Question: How much of the Alt-Pleshko ratio survives if the pixel has a finite response time?

I am working through passive-matrix addressing for a supertwisted-nematic panel with N = 240 rows, refreshed at 60 Hz. The Alt-Pleshko limit says that the greatest ratio of on to off rms voltage is √[(√N + 1)/(√N − 1)], reached when the row voltage is √N times the column voltage. The derivation assumes that a pixel responds to the rms voltage, yet each pixel gets one tall pulse per frame and has the rest of the frame to relax. Where does the assumption enter, what is the first correction without it, and how large is that for my panel?

Answer:

It enters when the waveform on a pixel is replaced by its mean square over one frame. For a pixel that relaxes with a time constant τ, driven with a frame time T, the logarithm of the usable ratio drops by (T/4τ)(1 − 2/N) to first order. For large N that logarithm is about 1/√N to begin with, so the fraction lost is about T√N/(4τ).

Where the assumption enters

Take rectangular pulses, lines without resistance and a static picture. Each row is held at a voltage S for a slot of length T/N and at zero for the rest of the frame. Each column carries −D if the pixel in the selected row is to be on, and +D if it is to be off. The pixel voltage V is the row voltage minus the column voltage. Write b = S/D, and take N > 4 and b > 2.

During its own slot a pixel sees V² = D²(b ± 1)², with the upper sign for on. During the other N − 1 slots it sees V² = D², whatever the other pixels show. So V² is a constant background D² plus one pulse per frame of height D²(b² ± 2b), and its frame average is

⟨V²⟩ = D²[1 + (b² ± 2b)/N].   (1)

Now comes the assumption: the state of the pixel is fixed by this average. The figure of merit is then the ratio R of the two rms voltages,

R² = (N + b² + 2b)/(N + b² − 2b).

This increases with 2b/(N + b²), which peaks at b = √N. The maximum is your formula,

R₀ = √[(√N + 1)/(√N − 1)].

I will call the logarithm of the voltage ratio the margin. Here it is M₀ = ln R₀ = artanh(1/√N).

A pixel with finite memory

Replace the assumption by a model in which the pixel has one state variable u, with the units of voltage squared, obeying

τ du/dt = V² − u.   (2)

Define ε = T/τ. In the periodic steady state the left side of (2) averages to zero over a frame, so ⟨u⟩ = ⟨V²⟩ for any τ. An optical output linear in u and averaged over the frame therefore gets no correction. The effect of finite τ is a ripple about the mean, and we need a criterion that responds to it.

Let the pixel be fully off for √u ≤ V₁ and fully on for √u ≥ V₂, and demand that each pixel keep its state throughout the frame. Since u scales as D², a suitable D exists if and only if V₂/V₁ ≤ Q, where

Q² = (lowest u of an on pixel)/(highest u of an off pixel).

Q takes the place of R, and the margin becomes M = ln Q.

Because (2) is linear, we can write u = D²[1 + (b² ± 2b)w]. Then τ dw/dt = 1 − w during the slot and τ dw/dt = −w outside it. So w rises from its minimum w₀ to its maximum w₁ during the slot and decays back afterwards:

w₁ = 1 − (1 − w₀) exp(−ε/N),

w₀ = w₁ exp(−2η), where η = (ε/2)(1 − 1/N).

Solving these, and writing A = Nw₁ and B = Nw₀, gives

A = N[1 − exp(−ε/N)]/[1 − exp(−ε)],   B = A exp(−2η).

For b > 2 both pulse heights are positive. An on pixel is therefore lowest just before its slot, and an off pixel is highest just after its slot:

Q² = [N + B(b² + 2b)]/[N + A(b² − 2b)].   (3)

As ε → 0, both A and B tend to 1 and Q returns to R. The rms assumption is this limit.

The first correction

To first order in ε, A = 1 + η and B = 1 − η. At b = √N the numerator of (3) becomes 2(N + √N) − η(N + 2√N), and the denominator becomes 2(N − √N) + η(N − 2√N). Half the logarithm of their ratio is

M ≈ M₀ − (η/4)[(√N + 2)/(√N + 1) + (√N − 2)/(√N − 1)].

The square bracket equals 2(N − 2)/(N − 1). Inserting η leaves

M ≈ M₀ − (ε/4)(1 − 2/N).   (4)

The best b moves too, but R is stationary at b = √N, so a shift of order ε changes the margin at order ε². Equation (4) is thus also the first correction to the optimised margin.

To find the shift, differentiate (3). The derivative has the sign of N(A + B) − N(A − B)b − 2ABb², which decreases with b and has one positive zero:

b* = {√[N²(A − B)² + 8NAB(A + B)] − N(A − B)}/(4AB).   (5)

This is the optimum provided it exceeds 2. To first order, b* ≈ √N − (N − 1)ε/4. The best row pulse is lower than the Alt-Pleshko one, because the ripple that closes the gap grows as b² while the term that distinguishes on from off grows as b.

The small parameter

Put z = ε√N/4 and b = y√N, and let N grow with y and z fixed. The numerator and denominator of (3) become N[1 + y² ± 2y(1 − zy)/√N], up to terms of order one, so

M/M₀ → 2y(1 − zy)/(1 + y²).

This is greatest where y² + 2zy = 1, and its value there equals y. Hence

M(b*)/M₀ → √(1 + z²) − z.   (6)

Keeping the Alt-Pleshko margin at large N therefore requires z ≪ 1, that is, τ ≫ T√N/4.

Numbers for your panel

With N = 240, the ideal optimum is b = 15.49, with R₀ = 1.0668 and M₀ = 0.0646. I take an assumed time constant τ = 200 ms, so the figures that follow belong to the model pixel (2) and not to a particular liquid crystal.

At 60 Hz, ε = 0.0833 and z = 0.323. Equation (4) lowers the margin by 0.0207, which is 32.0 % of M₀, and gives Q = 1.0450. The unexpanded formula (3) at the same b gives Q = 1.0450, so the first-order term accounts for the loss at fixed b to within one percent of that loss.

Lowering b to the value from (5), b* = 11.30, raises Q to 1.0484 and reduces the loss to 26.9 %. The large-N formula (6) gives 27.2 % for this loss. Solving artanh(1/√N′) = M shows that the optimised panel has the margin of an ideal rms panel with about N′ = 449 rows.

At the same τ, the dependence on frame rate is:

60 Hz: Q = 1.0450 from (4); Q = 1.0484 from (3) at b* = 11.30

120 Hz: Q = 1.0558 from (4); Q = 1.0567 from (3) at b* = 13.20

480 Hz: Q = 1.0640 from (4); Q = 1.0641 from (3) at b* = 14.88

By (4), holding the loss to 10 % of M₀ takes a frame rate of 192 Hz.

The plot below shows Q from (3) against b at the three frame rates, with N = 240 and τ = 200 ms, together with the rms ratio R. The curves nearly coincide at small b and separate as the row pulse, and with it the ripple, grows. As the frame rate falls, the marked maximum drops and moves to smaller b, from R₀ = 1.0668 at b = √N in the rms limit to Q = 1.0484 at b* = 11.30 for 60 Hz.

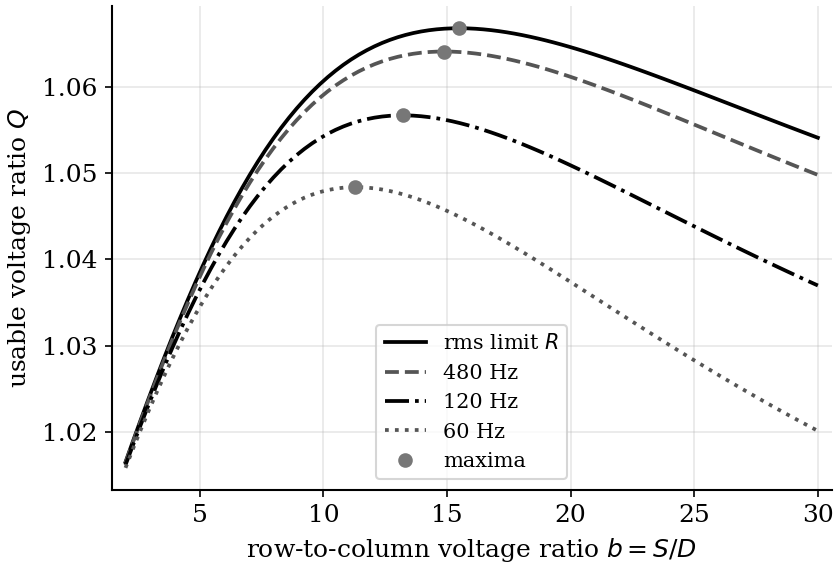

Finally, the margin can vanish altogether. Setting Q = 1 in (3) gives B(b + 2) = A(b − 2), and since A/B = exp(2η), this means b = 2 coth η. At the Alt-Pleshko setting b = √N it happens when

ε = [2N/(N − 1)] artanh(2/√N),

which is 0.261 for your panel, or τ = 63.9 ms at 60 Hz. For a faster model pixel at that setting, the peak of an off pixel lies above the trough of an on pixel, and no fixed threshold separates them throughout the frame until b is lowered below 2 coth η.